# Solution key: interface width from InP to lattice-matched InGaAsP

## Question

An InP layer grows at steady state in a well-mixed vapour-phase reactor. At time $t=0$ the inlet is switched to the mixture for lattice-matched InGaAsP, while the total group III supply stays constant. Let $x$ be the Ga fraction on the group III sites of the solid. The interface width $W$ is the thickness over which $x$ passes from one tenth to nine tenths of its total change.

The gas volume is $V$ = 6000 cm³ and the volumetric flow, counted at reactor temperature and pressure, is $Q$ = 4000 cm³/s. The growth rate is $G$ = 0.6 nm/s, and the InGaAsP layer has the Ga fraction $x_2$ = 0.25. Deposition removes group III molecules from the gas as an extra flow $K$ would, with the assumed value $K$ = 1000 cm³/s.

1. Derive $x(z)$ and $W$, where $z$ is the thickness grown since the switch.
2. Predict the sign of the change in $W$ by reasoning, and then calculate its size, when one condition is altered from the original state:
   - **A.** the supply of all group III precursors is halved, before and after the switch;
   - **B.** the flow $Q$ is doubled at unchanged group III supply;
   - **C.** the flow $Q$ is doubled at unchanged growth rate;
   - **D.** the target Ga fraction is raised to 0.40, with the As fraction adjusted to keep the lattice match;
   - **E.** the group III supply is interrupted for 2 s between the two mixtures.

## Premises

- The gas is uniform throughout $V$, and the inlet composition changes instantly.
- The precursors are dilute, and temperature and pressure are fixed, so the inlet and outlet have the same volumetric flow $Q$.
- Ga and In precursors deposit with the same $K$, which does not depend on $Q$ or on concentration. Each deposited molecule fills one group III site.
- Group V species are in excess, so the group III supply sets the growth rate.
- The solid volume $\Omega$ per group III site is constant through the transition. The solid is treated as a continuum, and atoms stay where they are incorporated.

## Part 1: the composition profile

Let $c_{\mathrm{Ga}}$ and $c_{\mathrm{In}}$ be the numbers of precursor molecules per gas volume, and let $N_{\mathrm{Ga}}$ and $N_{\mathrm{In}}$ be the numbers supplied per time after the switch. Molecules leave through the outlet and by deposition:

$$V\frac{dc_i}{dt}=N_i-(Q+K)c_i,\qquad i=\mathrm{Ga},\mathrm{In}.$$

With $c=c_{\mathrm{Ga}}+c_{\mathrm{In}}$ and $N=N_{\mathrm{Ga}}+N_{\mathrm{In}}$, the sum of the two balances is

$$V\frac{dc}{dt}=N-(Q+K)c.$$

Before the switch the reactor is at steady state with the same $N$, so $c=N/(Q+K)$. This value also satisfies the balance after the switch, and $c$ therefore stays constant. On a deposition area $A$ the growth rate is constant too:

$$G=\frac{\Omega Kc}{A}=\frac{\Omega KN}{A(Q+K)}.$$

Equal deposition coefficients give $x=Kc_{\mathrm{Ga}}/(Kc)=c_{\mathrm{Ga}}/c$. Dividing the Ga balance by $Vc$ and using $N=(Q+K)c$ and $x_2=N_{\mathrm{Ga}}/N$ gives

$$\frac{dx}{dt}=\frac{x_2-x}{\tau},\qquad \tau=\frac{V}{Q+K}.$$

A group III molecule leaves the gas with probability $1/\tau$ per time, so $\tau$ is its mean residence time. With $z=Gt$ and the initial value $x_1$,

$$x(z)=x_2+(x_1-x_2)\,e^{-z/(G\tau)}.$$

For InP, $x_1=0$. The completed fraction of the change is $1-e^{-z/(G\tau)}$. It equals $1/10$ at $z=G\tau\ln(10/9)$ and $9/10$ at $z=G\tau\ln 10$. The difference is

$$\boxed{W=G\tau\ln 9}$$

Inserting $G$ and $\tau$ shows which quantities control the width:

$$W=\frac{\Omega KNV}{A(Q+K)^2}\ln 9.$$

**Original state.** The residence time is $\tau$ = 1.20 s. The product $G\tau$ is 0.720 nm, and the interface width is $W$ = 1.58 nm. The transition from one tenth to nine tenths takes $\tau\ln 9$ = 2.64 s.

## Part 2: response to each change

### A. Group III supply halved

**Reasoning.** The gas is exchanged at the same rate, because $\tau$ contains no supply rate. The transition lasts as long as before, but less solid grows during that time. The interface becomes narrower.

**Calculation.** $G$ is proportional to $N$, so it falls to one half:

$$W_A=\frac{G}{2}\,\tau\ln 9=\frac{W}{2}.$$

The new width is 0.791 nm, a change of −0.791 nm.

### B. Flow doubled at unchanged group III supply

**Reasoning.** Two effects act in the same direction. The larger flow flushes the old mixture out sooner, which shortens $\tau$. It also dilutes the same number of group III molecules in more gas, which lowers $G$. The interface becomes narrower through both factors.

**Calculation.** $G$ and $\tau$ each contain $1/(Q+K)$, so each is multiplied by

$$r=\frac{Q+K}{2Q+K}.$$

Here $r$ = 0.556, and

$$W_B=r^2W.$$

The width falls to 0.488 nm, which is 0.309 of the original value. Since $2Q+K<2(Q+K)$, the factor $r$ exceeds $1/2$ and the width stays above one quarter of its original value. The reason is that $K$, the deposition part of the removal, does not double.

An answer that halves $\tau$ and leaves $G$ unchanged contains two errors: it omits deposition from the residence time, and it omits the dilution of the group III species.

### C. Flow doubled at unchanged growth rate

**Reasoning.** The faster flushing remains, but the dilution is now compensated by a larger supply. The interface is narrower than in the original state and wider than in case B.

**Calculation.** To keep $G=\Omega KN/[A(Q+K)]$ fixed, the supply $N$ must rise by the factor $1/r$ = 1.80, both before and after the switch. Only $\tau$ then changes in the product $G\tau$:

$$W_C=G\,(r\tau)\ln 9=rW.$$

The width is 0.879 nm. Comparison with B separates the two effects: flushing contributes one factor $r$, and dilution contributes the other.

The composition rises most steeply in case B, less steeply in case C and least steeply in the original state; on each curve, $W$ is the thickness between the crossings with the two horizontal lines. Plotted is the completed fraction $x/x_2$ against the thickness $z$, with $V$ = 6000 cm³ and $K$ = 1000 cm³/s held fixed. The growth rate is 0.6 nm/s in the original state and in C, and 0.333 nm/s in B.

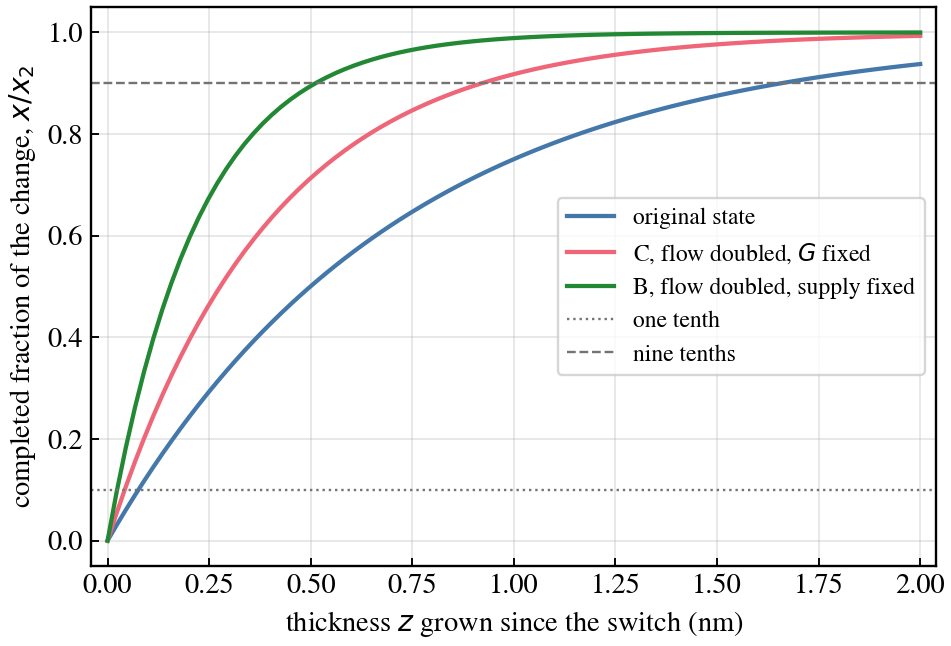

### D. Higher Ga fraction in the InGaAsP layer

**Reasoning.** The width is defined by fractions of the total composition change. A larger $x_2$ stretches the profile along the composition axis and leaves the thickness axis untouched. $W$ does not change. The composition gradient does become steeper, because a larger change takes place over the same thickness.

**Calculation.** Neither $G$ nor $\tau$ contains $x_2$ at constant total supply, so $W_D=W$ = 1.58 nm. The gradient at the start of the interface is

$$\left.\frac{dx}{dz}\right|_{z=0}=\frac{x_2}{G\tau}.$$

It rises from 0.347 nm⁻¹ to 0.556 nm⁻¹.

A criterion with a fixed composition tolerance $\delta$ responds differently. The thickness needed to come within $\delta$ of the target follows from $x_2e^{-L/(G\tau)}=\delta$:

$$L=G\tau\ln\frac{x_2}{\delta}.$$

For $\delta$ = 0.01, $L$ increases from 2.32 nm to 2.66 nm. The increase equals $G\tau$ times the logarithm of the ratio of the two Ga fractions, and $\delta$ cancels from it.

### E. Supply interrupted between the mixtures

**Reasoning.** During the pause of length $t_p$ the inlet carries carrier gas and the phosphorus precursor as the only group V species, at the same total flow $Q$. The remaining In precursor is partly flushed out and partly deposited as InP, while no Ga is present. Less old In is left to mix with the new supply, so the interface becomes narrower.

The premise of constant total supply no longer holds, and $G\tau\ln 9$ cannot be applied directly. The balances of Part 1 still hold.

**Calculation.** Let $G$ denote the steady growth rate at full supply. The pause removes the fraction

$$q=1-e^{-t_p/\tau}$$

of the old In precursor from the gas. Here $q$ = 0.811. The residual gas adds an InP thickness $G\tau q$ = 0.584 nm during the pause. This part has $x=0$ and lies outside the graded region.

Count $t$ anew from the moment the InGaAsP mixture enters, and set $u=e^{-t/\tau}$. Relative to the steady total concentration, the old molecules amount to $(1-q)u$ and the new ones to $1-u$. Their sum is $1-qu$, so the fraction of old molecules and the instantaneous growth rate are

$$f=\frac{(1-q)u}{1-qu},\qquad \frac{dz}{dt}=G(1-qu).$$

The composition is $x=x_2(1-f)$. One tenth of the change is reached at $f=9/10$, and nine tenths at $f=1/10$. Solving for $u$ gives

$$u_a=\frac{9}{10-q},\qquad u_b=\frac{1}{10-9q}.$$

With $dt=-\tau\,du/u$, the thickness between these two points is

$$W_E=G\tau\int_{u_b}^{u_a}\left(\frac1u-q\right)du
=G\tau\left[\ln\frac{9(10-9q)}{10-q}-q(u_a-u_b)\right].$$

For $q=0$ this returns $G\tau\ln 9$. For $0<q<1$ the argument of the logarithm is smaller than 9. The subtracted term is positive, because $u_a>u_b$. Both contributions confirm the predicted sign.

The width is 0.344 nm, or 0.218 of the original value.

## Summary of results

| Case | Change | New width (nm) | Ratio to original |
|---|---|---:|---:|
| Original | none | 1.58 | 1 |
| A | group III supply halved | 0.791 | 0.500 |
| B | flow doubled, supply fixed | 0.488 | 0.309 |
| C | flow doubled, growth rate fixed | 0.879 | 0.556 |
| D | target Ga fraction raised | 1.58 | 1 |
| E | supply interrupted | 0.344 | 0.218 |

For the stated parameters, the interruption gives the narrowest interface of the five cases. The values are results of the well-mixed model with the assumed $K$.